## Abstraction versus recombination after a radical pulse

### Model and dimensional analysis

Consider a model tin-oxo cage film in which an extreme-ultraviolet (EUV) pulse breaks tin–carbon bonds and releases butyl radicals at number density $R_0$. A radical either abstracts a hydrogen atom from a ligand, giving butane, or recombines with a second butyl radical, giving octane. We take the radicals to be uniform and well mixed, the rate coefficients to be constant, and the hydrogen donors to be in such excess that abstraction is pseudo-first-order. The tin fragments and the radicals left on the donors are taken not to react with butyl radicals. After an instantaneous pulse the radical density $R$ obeys

$$\frac{dR}{dt}=-k_1R-2k_2R^2,\qquad R(0)=R_0. \tag{1}$$

By convention, $k_2R^2$ counts recombination events per unit volume and time, and each event removes two radicals.

The parameters $k_1$, $k_2$ and $R_0$ have dimensions of inverse time, volume per time and inverse volume. Three parameters built from two independent dimensions form one independent dimensionless group,

$$x=\frac{2k_2R_0}{k_1}=\frac{R_0}{R_*},\qquad R_*=\frac{k_1}{2k_2}.$$

At the density $R_*$ the two channels remove radicals equally fast. The fraction $f$ of radicals that ends in abstraction is dimensionless, so it depends on the three parameters through $x$.

### Decay and yield

With $r=R/R_0$ and $\tau=k_1t$, Eq. (1) becomes $dr/d\tau=-r-xr^2$. The reciprocal $u=1/r$ satisfies the linear equation $du/d\tau=u+x$ with $u(0)=1$, so

$$r(\tau)=\frac{1}{(1+x)e^{\tau}-x}. \tag{2}$$

The final butane density is $A=k_1\int_0^\infty R\,dt=fR_0$. Changing the integration variable from $\tau$ to $r$ gives

$$f=\int_0^\infty r\,d\tau=\int_0^1\frac{dr}{1+xr}=\frac{\ln(1+x)}{x}. \tag{3}$$

The integrand $1/(1+xr)$ is the instantaneous share of abstraction in the radical loss. It decreases with $x$, so $f$ falls monotonically from 1 to 0. The butane density $A$ and the octane density $D$ are

$$A=R_*\ln(1+x),\qquad D=\tfrac12(R_0-A).$$

Setting $r=1/2$ in Eq. (2) gives the half-life,

$$k_1t_{1/2}=\ln\frac{2+x}{1+x}.$$

### Small $x$: abstraction dominates

The regime $x\ll1$ is reached by a weak pulse, slow recombination or fast abstraction. Expanding the logarithms gives

$$f=1-\frac x2+\frac{x^2}{3}-\dots,\qquad k_1t_{1/2}=\ln2-\frac x2+\dots$$

The product densities become

$$A=R_0\left(1-\frac x2+\dots\right),\qquad D=\frac{k_2R_0^2}{2k_1}\left(1-\frac{2x}{3}+\dots\right).$$

To leading order, butane is linear in $R_0$ and independent of both rate coefficients. Octane is quadratic in $R_0$ and proportional to $k_2/k_1$.

### Large $x$: recombination dominates

For $x\gg1$, write $\ln(1+x)=\ln x+\ln(1+1/x)$ and expand in $1/x$:

$$f=\frac{\ln x}{x}+\frac1{x^2}-\dots,\qquad k_1t_{1/2}=\frac1x-\frac{3}{2x^2}+\dots$$

The leading half-life is $1/(2k_2R_0)$, and $D$ approaches $R_0/2$. The butane density $A\simeq R_*\ln x$ grows logarithmically with $R_0$. It vanishes as $k_1\ln(1/k_1)$ for small $k_1$ and as $(\ln k_2)/k_2$ for large $k_2$.

The logarithm comes from an intermediate time window. For $1/x\ll\tau\ll1$, Eq. (2) reduces to $R\simeq1/(2k_2t)$, which is independent of $R_0$. Butane then forms at the rate $k_1R\simeq R_*/t$. Integrating this rate from $1/(2k_2R_0)$ to $1/k_1$ gives $R_*\ln x$. A stronger pulse therefore adds butane by opening the window earlier.

For any $x>1$, abstraction becomes the faster channel when $R$ has fallen to $R_*$. By Eq. (2) this happens at the time $t_*$ given by

$$k_1t_*=\ln\frac{2x}{1+x}=\ln2-\frac1x+\dots,$$

where the expansion holds for large $x$. However strong the pulse, $t_*$ stays below $(\ln2)/k_1$.

### Scaling exponents and crossovers

Define the local order of butane formation as

$$n=\frac{\partial\ln A}{\partial\ln R_0}=\frac{x}{(1+x)\ln(1+x)}.$$

Differentiating $A=R_*\ln(1+x)$ with respect to the rate coefficients gives the other two exponents,

$$\frac{\partial\ln A}{\partial\ln k_1}=1-n,\qquad \frac{\partial\ln A}{\partial\ln k_2}=n-1.$$

In terms of $w=\ln(1+x)$, the order is $n=(1-e^{-w})/w$, which falls monotonically from 1 to 0. Its limiting forms are $n\simeq1-x/2$ for small $x$ and $n\simeq1/\ln x$ for large $x$.

Three criteria locate the crossover between the regimes:

- The initial loss rates are equal at $x=1$. Here $f=\ln2$ exceeds one half, because the share of abstraction rises during the decay.
- The two channels consume equal numbers of radicals when $\ln(1+x)=x/2$, at $x$ = 2.51.
- The order $n$ equals one half when $\ln(1+x)=2x/(1+x)$, at $x$ = 3.92.

### Finite pulse duration

Now let the same total density $R_0$ be generated at a constant rate during a time $t_p$. This introduces a second group, $\theta=k_1t_p$. During the pulse,

$$\frac{dr}{d\tau}=\frac1\theta-r-xr^2=(r_s-r)(1+xr_s+xr),\qquad r(0)=0,$$

where the steady level $r_s$ is

$$r_s=\frac{2}{\theta(1+q)},\qquad q=\sqrt{1+4x/\theta}.$$

The solution, as substitution confirms, is

$$r(\tau)=\frac2\theta\,\frac{\tanh(q\tau/2)}{q+\tanh(q\tau/2)}.$$

Write $r_p=r(\theta)$. The factored rate equation gives $\int_0^\theta(r_s-r)\,d\tau=\int_0^{r_p}dr/(1+xr_s+xr)$, which fixes the abstraction during the pulse. The subsequent decay adds $\ln(1+xr_p)/x$, by the integral in Eq. (3) with upper limit $r_p$. The total abstracted fraction is

$$f_p=\theta r_s+\frac1x\ln\frac{(1+xr_s)(1+xr_p)}{1+xr_s+xr_p}. \tag{4}$$

**Short pulses.** For $\theta(1+x)\ll1$, iterating the rate equation from $r\simeq\tau/\theta$ gives $r_p\simeq1-\theta(1/2+x/3)$. Abstraction during the pulse contributes $\theta/2$, while the later contribution drops by $(1-r_p)/(1+x)$. Hence

$$f_p\simeq\frac{\ln(1+x)}{x}+\frac{\theta x}{6(1+x)}. \tag{5}$$

A pulse short compared with both $1/k_1$ and $1/(2k_2R_0)$ thus reproduces Eq. (3), with a first correction that favours abstraction.

**Long pulses.** For $\theta\gg1$, $r_p$ approaches $r_s$ exponentially. Since $xr_s=(q-1)/2$, Eq. (4) becomes

$$f_p\simeq\frac{2}{1+q}+\frac1x\ln\frac{(1+q)^2}{4q}. \tag{6}$$

At fixed $z=x/\theta$, the second term is a correction of order $1/\theta$. The controlling group is now $z=2k_2R_0/(k_1^2t_p)$, which contains the generation rate $R_0/t_p$. The first term behaves as $1-z$ for small $z$ and as $z^{-1/2}-1/(2z)$ for large $z$. It passes through one half at $z=2$.

The fall of the abstracted fraction moves to larger $x$ as the pulse lengthens, as the curves of Eq. (4) for $\theta$ = 1, 10 and 100 show beside the instantaneous result, Eq. (3). The two channels consume equal numbers of radicals at $x$ = 2.51 for an instantaneous pulse, but near $x=2\theta$ for long pulses, where the generation rate sets the crossover.

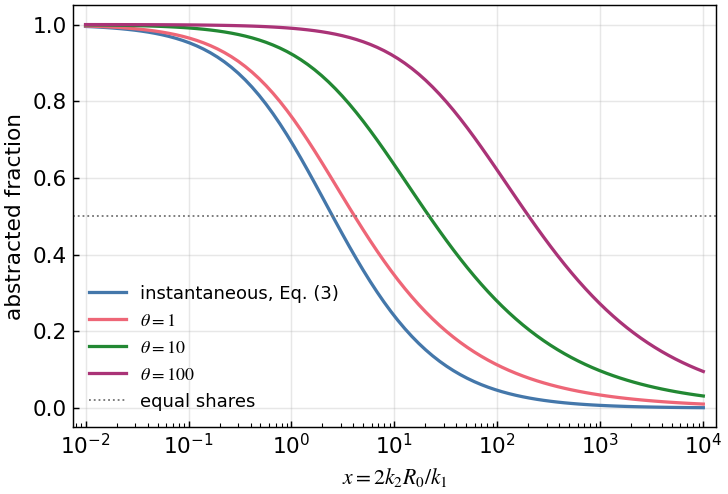

### Numbers for the model film

Take an optically thin film exposed at a wavelength $\lambda$ of 13.5 nm. An incident dose $E$ produces

$$R_0=\frac{\eta\mu E\lambda}{hc},$$

where $\mu$ is the absorption coefficient, $\eta$ is the number of butyl radicals per absorbed photon, and $hc/\lambda$ is the photon energy. The following values are assumed, so the results are those of the model:

- $\mu$ = 0.01 nm⁻¹ and $\eta$ = 2, both independent of dose;
- $k_1$ = 10⁵ s⁻¹;
- $k_2$ = 10⁻¹⁴ cm³ s⁻¹.

They give $R_*$ = 5.00 × 10¹⁸ cm⁻³. The three crossovers lie at doses of 0.368, 0.924 and 1.44 mJ/cm², in the order listed above. For instantaneous pulses the results are:

| $E$ (mJ/cm²) | $x$ | $f$ | $A$ (cm⁻³) | $n$ | $t_{1/2}$ (ns) |
|---|---|---|---|---|---|
| 0.01 | 0.0272 | 0.987 | 1.34 × 10¹⁷ | 0.987 | 6800 |
| 0.1 | 0.272 | 0.885 | 1.20 × 10¹⁸ | 0.889 | 5800 |
| 1 | 2.72 | 0.483 | 6.57 × 10¹⁸ | 0.557 | 2380 |
| 10 | 27.2 | 0.123 | 1.67 × 10¹⁹ | 0.289 | 349 |

Between the last two rows the dose rises by a factor of 10. Butane rises by a factor of 2.54 and octane by a factor of 17.0.

If the largest dose arrives in 20 ns, then $\theta(1+x)$ = 0.056, and Eq. (5) raises the abstracted fraction by 0.26% of its value. If the same dose is spread over 1 ms, then $\theta$ = 100, and Eq. (6) gives a fraction of 0.819 in place of 0.123. At equal dose, the longer exposure yields 6.67 times as much butane as the instantaneous pulse.